# The Stillinger–Lovett conditions: the ionic cloud in a model of aqueous NaCl

## Problem

Aqueous NaCl at concentration $C$ = 1 mol/L and temperature $T$ = 298 K is represented by the restricted primitive model. Cations and anions are hard spheres of a common diameter $d$, carry charges $z_\pm e$ with $z_\pm=\pm1$, and move in a uniform dielectric of relative permittivity $\varepsilon_r$. Take the assumed parameters $d$ = 4 Å and $\varepsilon_r$ = 78. All numerical results below belong to this model.

Each species has number density $\rho_+=\rho_-=\rho/2$, where $\rho=2N_AC$ is the total ion density. We use SI units and $\beta=1/(k_BT)$. The pair energy $u_{ij}$ is infinite for $r<d$, and for $r>d$ it is given by $\beta u_{ij}=l_Bz_iz_j/r$. The Bjerrum length $l_B$ and the Debye wavenumber $\kappa_D$ are defined by

$$l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_rk_BT},\qquad \kappa_D^2=4\pi l_B\rho. \tag{1}$$

Let $g_{ij}(r)$ be the pair distribution functions and $h_{ij}=g_{ij}-1$ the total correlation functions. The Fourier transform of a radial function is

$$\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\int f(r)\,\frac{\sin kr}{kr}\,d^3r. \tag{2}$$

The direct correlation functions $c_{ij}$ are defined by the Ornstein–Zernike equation,

$$\hat h_{ij}=\hat c_{ij}+\sum_{m=\pm}\rho_m\,\hat c_{im}\,\hat h_{mj}, \tag{3}$$

and the charge structure factor by

$$S_{ZZ}(k)=\frac1\rho\sum_{i,j}z_iz_j\left[\rho_i\delta_{ij}+\rho_i\rho_j\hat h_{ij}(k)\right]. \tag{4}$$

Finally, define the difference function $h_D=(h_{++}-h_{+-})/2$ and its moments

$$M_0=\rho\int h_D\,d^3r,\qquad M_2=\rho\int r^2h_D\,d^3r.$$

Work from three premises.

- **P1.** The fluid is homogeneous, isotropic and in equilibrium. Its correlations are unchanged when the two signs are exchanged, so $h_{++}=h_{--}$ and $h_{+-}=h_{-+}$, and likewise for $c_{ij}$.
- **P2.** The direct correlation functions have the form $c_{ij}(r)=-l_Bz_iz_j/r+c^s_{ij}(r)$, where each regular part $c^s_{ij}$ is absolutely integrable over space.
- **P3.** The integral $\int(1+r^2)\,\lvert h_D\rvert\,d^3r$ is finite.

**Tasks.**

(a) Compute $l_B$, $\rho$ and the Debye length $1/\kappa_D$.

(b) Find the leading term of $S_{ZZ}(k)$ at small $k$.

(c) Derive $M_0$ and $M_2$ and evaluate them.

(d) Find the fraction of a weak external potential that survives in the solution in the long-wavelength limit.

(e) Test the Debye–Hückel cloud of a hard-core ion against both moments. Then find the decay length that a cloud of the same functional form needs in order to have both moments right.

(f) Find the concentration from which the two moments force the charge density of the cloud to change sign. Apply the result at 1 mol/L and at 4 mol/L, with $T$, $d$ and $\varepsilon_r$ held fixed.

## Solution

### Step 1. The lengths of the problem

> **Predict.** Is the Debye length at this concentration longer or shorter than one ion diameter? Make an estimate from (1) before reading on.

The two energy scales in (1) are set by $e^2/(4\pi\varepsilon_0)$ = 1.440 eV nm and $k_BT$ = 0.02568 eV. Therefore

$l_B$ = (1.440 eV nm)/(78 × 0.02568 eV) = 0.719 nm.

Each formula unit supplies two ions, so

$\rho$ = 2 × (6.022 × 10²³ mol⁻¹) × (1000 mol m⁻³) = 1.204 × 10²⁷ m⁻³ = 1.204 nm⁻³.

The squared Debye wavenumber is

$\kappa_D^2$ = 4π × (0.7189 nm) × (1.204 nm⁻³) = 10.88 nm⁻².

This gives $\kappa_D$ = 3.30 nm⁻¹ and $1/\kappa_D$ = 0.303 nm, which is shorter than the diameter of 0.400 nm. We denote the ratio of the two lengths by $x=\kappa_Dd$, so here $x$ = 1.319.

### Step 2. What the difference function measures

> **Predict.** Place a cation at the origin. How is the mean charge density around it related to $h_D$, and what is its value for $r<d$?

At distance $r$ from the cation, the mean density of other cations is $(\rho/2)g_{++}$ and that of anions is $(\rho/2)g_{+-}$. The charge density of this cloud is

$$q(r)=e\,\frac\rho2\,(g_{++}-g_{+-})=e\rho\,h_D(r). \tag{5}$$

Thus $eM_0$ is the total charge of the cloud, and $M_2/M_0$ is its charge-weighted mean square radius. By P1, the cloud around an anion is the same with the opposite sign. Inside the core both pair distribution functions vanish, so

$$h_D(r)=0\qquad(r<d). \tag{6}$$

The same function determines the charge structure factor. In (4), the terms with $\delta_{ij}$ add up to $(\rho/2+\rho/2)/\rho=1$. The four remaining terms give $(\rho/4)(2\hat h_{++}-2\hat h_{+-})$. Hence

$$S_{ZZ}(k)=1+\rho\,\hat h_D(k). \tag{7}$$

### Step 3. Reducing the Ornstein–Zernike equation

> **Predict.** By P1, equation (3) contains two independent equations. Which combination of them gives a closed equation for $\hat h_D$, and does $\rho$ or $\rho/2$ appear in it?

Written out, the two equations are

$$\hat h_{++}=\hat c_{++}+\frac\rho2\left(\hat c_{++}\hat h_{++}+\hat c_{+-}\hat h_{+-}\right),$$

$$\hat h_{+-}=\hat c_{+-}+\frac\rho2\left(\hat c_{++}\hat h_{+-}+\hat c_{+-}\hat h_{++}\right).$$

Subtract the second from the first. The products factorise:

$$\hat h_{++}-\hat h_{+-}=\hat c_{++}-\hat c_{+-}+\frac\rho2\,(\hat c_{++}-\hat c_{+-})(\hat h_{++}-\hat h_{+-}).$$

Define $c_D=(c_{++}-c_{+-})/2$. The last term is then $(\rho/2)(2\hat c_D)(2\hat h_D)$, and division of the whole equation by 2 leaves

$$\hat h_D=\hat c_D+\rho\,\hat c_D\,\hat h_D.$$

The total density $\rho$ appears. This equation is equivalent to $(1+\rho\hat h_D)(1-\rho\hat c_D)=1$, so (7) becomes

$$S_{ZZ}(k)=\frac{1}{1-\rho\,\hat c_D(k)}. \tag{8}$$

### Step 4. The long-wavelength limit

> **Predict.** The Coulomb part of $\hat c_D$ diverges as $k\to0$. What does that do to $S_{ZZ}$, and what is the lowest power of $k$ that the regular parts can affect?

The transform of $1/r$ at $k>0$ is defined by inserting a factor $e^{-\mu r}$ and letting $\mu\to0^+$. From (2),

$$\frac{4\pi}{k}\int_0^\infty e^{-\mu r}\sin kr\,dr=\frac{4\pi}{k^2+\mu^2}\;\longrightarrow\;\frac{4\pi}{k^2}.$$

Premise P2 then reads $\hat c_{ij}=-4\pi l_Bz_iz_j/k^2+\hat c^s_{ij}$. The Coulomb term is negative for like ions and positive for unlike ions, so it survives in the difference:

$$\hat c_D=-\frac{4\pi l_B}{k^2}+\hat c^s_D,\qquad c^s_D=\frac{c^s_{++}-c^s_{+-}}{2}.$$

Insert this in (8), use $4\pi l_B\rho=\kappa_D^2$, and write $b(k)=1-\rho\hat c^s_D(k)$. The result is

$$S_{ZZ}(k)=\frac{k^2}{\kappa_D^2+b(k)\,k^2}=\frac{k^2}{\kappa_D^2}-\frac{b(k)\,k^4}{\kappa_D^2\left[\kappa_D^2+b(k)\,k^2\right]}. \tag{9}$$

The function $b$ is bounded, because $\lvert b(k)\rvert\le1+\rho\int\lvert c^s_D\rvert\,d^3r$ and this integral is finite by P2. The last denominator in (9) therefore tends to $\kappa_D^4$, and

$$\boxed{S_{ZZ}(k)=\frac{k^2}{\kappa_D^2}+O(k^4)} \tag{10}$$

The regular parts enter through $b$, so they cannot affect any power below $k^4$. For our solution the coefficient of $k^2$ is $1/\kappa_D^2$ = 0.0919 nm².

### Step 5. The two moment conditions

> **Predict.** Equation (10) fixes two coefficients, those of $k^0$ and $k^2$. Expand $\sin kr/(kr)$ in (2) and find the value, with its sign, that each coefficient imposes on a moment of $h_D$.

By (2) and (7),

$$S_{ZZ}(k)=1+M_0-\rho\int h_D(r)\left(1-\frac{\sin kr}{kr}\right)d^3r.$$

The bracket lies between 0 and $k^2r^2/6$, and its ratio to $k^2$ tends to $r^2/6$ as $k\to0$. Premise P3 lets us take this limit under the integral, by the dominated convergence theorem. Thus

$$S_{ZZ}(k)=1+M_0-\frac{k^2}{6}M_2+o(k^2), \tag{11}$$

where $o(k^2)$ denotes a remainder whose ratio to $k^2$ tends to zero. Comparison with (10) gives $1+M_0=0$ and $-M_2/6=1/\kappa_D^2$. These are the Stillinger–Lovett zeroth and second moment conditions:

$$\boxed{\rho\int h_D\,d^3r=-1,\qquad \rho\int r^2h_D\,d^3r=-\frac{6}{\kappa_D^2}} \tag{12}$$

By (5), the first says that the cloud of a cation carries the charge $-e$, so that ion and cloud together are neutral. The second says that the charge-weighted mean square radius of the cloud is $6/\kappa_D^2$.

For the units, $h_D$ is a pure number and so is $\rho\,d^3r$. Hence $M_0$ is a pure number and $M_2$ is an area. With the values of Step 1,

$M_2$ = −6/(10.88 nm⁻²) = −0.551 nm².

Dividing each condition by $\rho$ gives the integrals themselves:

$\int h_D\,d^3r$ = −1/(1.204 nm⁻³) = −0.830 nm³,

$\int r^2h_D\,d^3r$ = (−0.5514 nm²)/(1.204 nm⁻³) = −0.458 nm⁵.

The root mean square radius of the cloud is $\sqrt6/\kappa_D$ = 0.743 nm, or 1.86 ion diameters.

> **Predict.** Suppose that $d$ is changed while $C$, $T$ and $\varepsilon_r$ stay fixed. Which of the two moments changes?

Neither changes, as long as P1 to P3 hold. The right sides of (12) contain no quantity other than $\kappa_D$, and by (1) $\kappa_D$ does not depend on $d$.

### Step 6. Screening of an external potential

> **Predict.** Fixed external charges would produce a weak potential $\phi_{\rm ext}=\phi_0\cos(\mathbf k\cdot\mathbf r)$ in the dielectric without ions. When the ions respond, what fraction of it remains as $k\to0$?

An ion of species $j$ gains the energy $z_je\phi_{\rm ext}$. For a classical fluid in equilibrium, the static linear response theorem gives the density changes to first order in $\phi_0$:

$$\delta\rho_i=-\beta\sum_j\left[\rho_i\delta_{ij}+\rho_i\rho_j\hat h_{ij}(k)\right]z_je\,\phi_{\rm ext}.$$

Multiply by $z_ie$, sum over $i$ and use (4). The induced charge density is $\delta q=-\beta e^2\rho\,S_{ZZ}\,\phi_{\rm ext}$. By Poisson's equation it produces the potential $\delta q/(\varepsilon_0\varepsilon_rk^2)$. Since (1) gives $\beta e^2\rho/(\varepsilon_0\varepsilon_r)=\kappa_D^2$, the total potential obeys

$$\frac{\phi_{\rm tot}}{\phi_{\rm ext}}=1-\frac{\kappa_D^2}{k^2}\,S_{ZZ}(k).$$

For any cloud with $M_0=-1$ that satisfies P3, the expansion (11) turns this into

$$\lim_{k\to0}\frac{\phi_{\rm tot}}{\phi_{\rm ext}}=1+\frac{\kappa_D^2M_2}{6}. \tag{13}$$

The right side vanishes when $M_2=-6/\kappa_D^2$ and for no other value. Given a neutral ion and cloud, the second moment condition is therefore equivalent to complete screening of a weak external potential in the long-wavelength limit. The surviving fraction is zero.

### Step 7. Testing the Debye–Hückel cloud

Let $\psi(r)$ be the mean potential around a cation, multiplied by $\beta e$. The Debye–Hückel approximation sets $g_{++}=1-\psi$ and $g_{+-}=1+\psi$ for $r>d$, so that $h_D=-\psi$ there. Poisson's equation outside the core becomes

$$\nabla^2\psi=-4\pi l_B\rho\,h_D=\kappa_D^2\,\psi.$$

The decaying solution is proportional to $e^{-\kappa_Dr}/r$. By (6) the sphere $r<d$ encloses the central charge and none of the cloud, so Gauss's law requires $\psi'(d)=-l_B/d^2$. This fixes the amplitude:

$$\psi(r)=\frac{l_B}{1+\kappa_Dd}\,\frac{e^{-\kappa_D(r-d)}}{r}.$$

The resulting cloud is the case $\lambda=\kappa_D$ of the trial family

$$\rho\,h_D(r)=-\frac{\lambda^2}{4\pi(1+\lambda d)}\,\frac{e^{-\lambda(r-d)}}{r}\qquad(r>d), \tag{14}$$

with $h_D=0$ inside the core and $\lambda>0$.

> **Predict.** Does the Debye–Hückel cloud satisfy both conditions (12), one of them, or neither? If a moment is wrong, is its magnitude too large or too small?

Put $y=\lambda d$. The substitution $r=d+t$ and the formula $\int_0^\infty t^ne^{-\lambda t}dt=n!/\lambda^{n+1}$ give

$$\int_d^\infty r\,e^{-\lambda(r-d)}dr=\frac{1+y}{\lambda^2},\qquad \int_d^\infty r^3e^{-\lambda(r-d)}dr=\frac{y^3+3y^2+6y+6}{\lambda^4}.$$

With $d^3r=4\pi r^2dr$, the first integral shows that $M_0=-1$ for every $\lambda$. The second gives

$$M_2=-\frac{y^3+3y^2+6y+6}{\lambda^2(1+y)}=-d^2F(y),\qquad F(y)=1+\frac{2}{1+y}+\frac{6}{y^2}. \tag{15}$$

For the Debye–Hückel cloud $y=x$, and the ratio of its second moment to the required one is

$$\frac{M_2^{\rm DH}}{-6/\kappa_D^2}=\frac{x^2F(x)}{6}=1+\frac{x^2(3+x)}{6(1+x)}.$$

This ratio exceeds 1 for every $x>0$ and tends to 1 as $x\to0$. The Debye–Hückel cloud of a hard-core ion thus meets the zeroth condition, but its mean square radius is too large. It also shows that the second condition does not follow from the zeroth.

In our solution,

$M_2^{\rm DH}$ = −(0.160 nm²) × 5.309 = −0.849 nm²,

which is 1.54 times the required value. Inserted in (13), this moment gives a surviving fraction of −0.540 in place of zero: the induced potential would exceed the applied one in magnitude and reverse its sign.

### Step 8. An exponential cloud with both moments right

> **Predict.** Keep the form (14) and treat $\lambda$ as adjustable. Must $\lambda$ be larger or smaller than $\kappa_D$? Does a suitable $\lambda$ exist at every concentration?

The zeroth condition holds for any $\lambda$. By (15), the second requires

$$1+\frac{2}{1+y}+\frac{6}{y^2}=\frac{6}{x^2}. \tag{16}$$

The first two terms on the left are positive, so a root has $6/y^2<6/x^2$, which means $\lambda>\kappa_D$. As $y$ runs from 0 to infinity, the left side decreases strictly from infinity towards 1. Equation (16) therefore has one positive root when $x<\sqrt6$ and none when $x\ge\sqrt6$.

Here the right side is $6/x^2$ = 3.446, and numerical solution gives $y$ = 1.854. Substitution confirms the root: the three terms on the left are 1, 0.701 and 1.746. The decay length is

$1/\lambda=d/y$ = (0.400 nm)/1.854 = 0.216 nm.

This is 0.712 times the Debye length. It is the decay length of the trial form (14), whose shape was imposed in addition to the two moments.

### Step 9. When the cloud must change sign

> **Predict.** Suppose that the cloud of a cation is nowhere positive. All of its charge lies outside $r=d$, while its mean square radius $6/\kappa_D^2$ falls as $1/C$. What goes wrong as $C$ increases?

Combine the two conditions (12) into one integral, and use (6) to restrict it to the outside of the core:

$$W\equiv\rho\int_{r>d}(r^2-d^2)\,h_D\,d^3r=M_2-d^2M_0=d^2-\frac{6}{\kappa_D^2}. \tag{17}$$

The weight $r^2-d^2$ is positive throughout this region. Because $M_0=-1$, the function $h_D$ is negative in some region of nonzero volume. If it were nowhere positive, $W$ would be strictly negative.

It follows that $h_D$ must take both signs whenever $W\ge0$, that is, whenever

$$\kappa_Dd\ge\sqrt6.$$

By (5), there is then a range of distances from a cation at which cations outnumber anions. This argument assumes no shape for the cloud, and its threshold coincides with the value of $x$ at which the root of (16) ceases to exist.

Setting $\kappa_D^2=8\pi l_BN_AC$ equal to $6/d^2$ gives the threshold concentration

$$C^*=\frac{3}{4\pi l_BN_Ad^2}=\frac{6}{x^2}\,C.$$

Numerically, $C^*$ = 3.446 × 1 mol/L = 3.45 mol/L.

> **Predict.** Find the sign of $W$ at each of the two concentrations in task (f). What can you conclude in each case?

At 1 mol/L,

$W$ = 0.160 nm² − 0.551 nm² = -0.391 nm².

This is negative, and Step 8 supplies a function of one sign that vanishes in the core and has both moments right. The moment conditions therefore do not force a change of sign at this concentration. They do not exclude one either, since a negative $W$ can also arise from a cloud with both signs.

At 4 mol/L, (1) gives $\kappa_Dd$ = 2.64, and

$W$ = 0.160 nm² − 0.138 nm² = 0.022 nm².

This is positive, so the charge density of the cloud must change sign.

Compared with the required value $6/\kappa_D^2$, the mean square radius $M_2/M_0=d^2F(\kappa_Dd)$ of the Debye–Hückel cloud is too large, and the plot shows their ratio growing with concentration at fixed $T$ = 298 K, $d$ = 4 Å and $\varepsilon_r$ = 78. The Debye–Hückel curve stays above $d^2$ = 0.160 nm², as it must for any cloud of one sign that lies outside the core. The required curve falls through $d^2$ at $C^*$ = 3.45 mol/L, and from there on only a cloud with both signs can meet the two conditions (12).

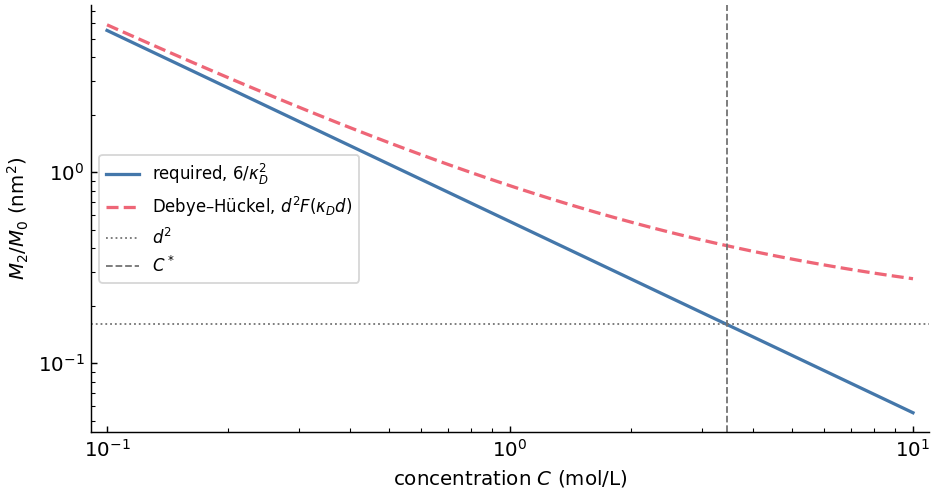

## Results

The results hold for the restricted primitive model under P1 to P3, with the assumed $d$ and $\varepsilon_r$. Result (d) is of first order in the applied potential, and result (e) refers to the trial family (14).

| Task | Quantity | Result |
|---|---|---|
| (a) | Bjerrum length $l_B$ | 0.719 nm |
| (a) | Total ion density $\rho$ | 1.20 nm⁻³ |
| (a) | Debye length $1/\kappa_D$ | 0.303 nm |
| (b) | $S_{ZZ}$ at small $k$ | $k^2/\kappa_D^2+O(k^4)$ |
| (c) | Zeroth moment $M_0$ | −1 |
| (c) | Second moment $M_2=-6/\kappa_D^2$ | −0.551 nm² |
| (d) | Surviving fraction as $k\to0$ | 0 |
| (e) | Debye–Hückel moments $M_0$ and $M_2$ | −1 and −0.849 nm² |
| (e) | Decay length $1/\lambda$ that meets both conditions | 0.216 nm |
| (f) | Concentration $C^*$ from which a change of sign is forced | 3.45 mol/L |